# Following one kink out of a ferroelectric wall

*Arash studies polymers. Nomvula models ferroelectrics. They have one plot between them.*

**Nomvula:** Across this wall the polarization reverses. In our model it can do so in two 90° turns, which we call kinks, with a sideways-polarized domain between them. Follow the right-hand kink; the left one mirrors it. Here $d$ is their separation and $1/k$ the half-width of a kink. They are released at $kd = 0.1$, almost on top of each other.

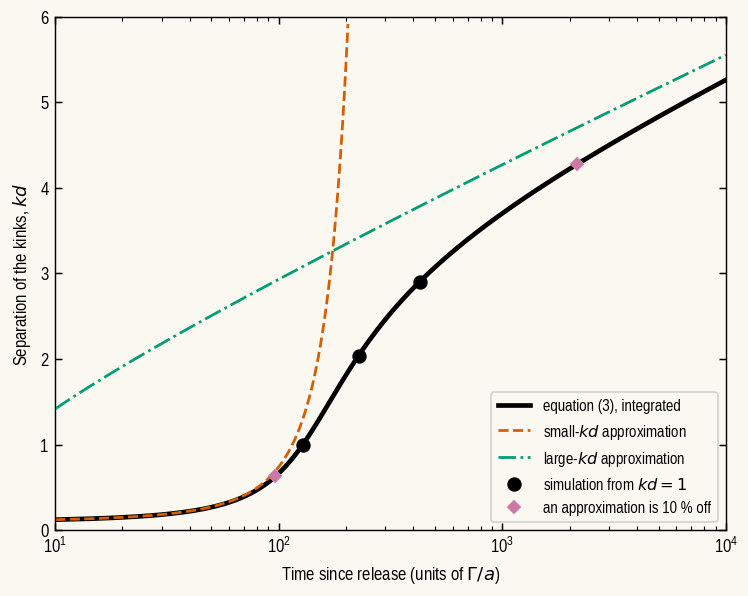

**Arash:** Then the black line tells me that something holds your kink. It hardly moves for several tens of time units, and then it gets loose. I'd call that a barrier.

**Nomvula:** I see a kink that is pushed outward from the first moment, with nothing to get over.

**Arash:** On that flat stretch?

**Nomvula:** Use the orange dashed line. When does it pass $kd = 1$, 2 and 4?

**Arash:** About 115, 150 and 185. So it doubles every 35 units.

**Nomvula:** It is a pure exponential, with that doubling time everywhere. Now follow it down to the left.

**Arash:** It lies on the black line. All along the flat part, and into the bend.

**Nomvula:** So the separation was already doubling every 35 units where you saw it held. A barrier would make the black line lag behind there. The motion is overdamped, so speed measures force, and exponential growth means a push proportional to the separation. The kink starts near the top of a smooth energy hill, where the slope is small because the top is near.

**Arash:** All right, no barrier. And the logarithmic axis gives the stretch from 10 to 45 most of a decade, for a single doubling. But the black line comes from your equation for the kinks. Does anything else support that rate?

**Nomvula:** A separate stability calculation for the unsplit wall. Its splitting mode grows at 0.0202 per time unit; the orange line uses 0.02.

**Arash:** Then the length of the wait is set by how you release them. If they start ten times closer, they need another factor of ten: $\ln 10/0.02 \approx 115$ units more.

**Nomvula:** Yes, and with exactly zero separation they would never part, since this calculation has no noise.

**Arash:** What ends the doubling?

**Nomvula:** Find the lower pink diamond. There the exponential is already 10 % too high: the push still grows, but no longer in proportion to the separation. Soon after, it passes its maximum. Compare the black dots, which come from a simulation of the full polarization fields. It started at $kd = 1$, so the first dot is simply placed on the line; the other two are the test.

**Arash:** They land on it. From the first dot to the second is 100 time units, and the separation grows by about 1. From the second to the third is 200 units, and it grows by a little less. So the average speed drops by more than half, although the line still climbs steeply.

**Nomvula:** And our kink does half of that moving, its partner the other half.

**Arash:** Where does it end up?

**Nomvula:** Read the black line at $10^3$ and at $10^4$.

**Arash:** A gain of roughly 1.6, for nine thousand units of waiting.

**Nomvula:** The kinks now touch only through their tails. If the push fell exactly as $e^{-2kd}$, ten times the time would buy $\tfrac12\ln 10 \approx 1.15$. The real push has an extra factor that grows with $kd$, so it fades a little less quickly and the gain is larger.

**Arash:** So it slows down for ever and never arrives.

**Nomvula:** In this model, yes. If a computer relaxation stops once the force is below some tolerance, the separation it reports is set by that tolerance. In a crystal, the sideways domain may not fit its neighbours elastically. That misfit pulls the kinks together, and its pull doesn't fade with distance. A weak misfit would stop them at a finite separation; a strong one would keep the wall from splitting. It is left out here, and so is pinning by the atomic lattice.

**Arash:** And what decides that they repel at all?

**Nomvula:** The energy cost of having both polarization components in the same place, relative to the quartic term that limits each one alone. In our convention that ratio is 2.9 here. At 3 the kinks ignore each other, and just above 3 they attract. Your kink would then run back into its partner.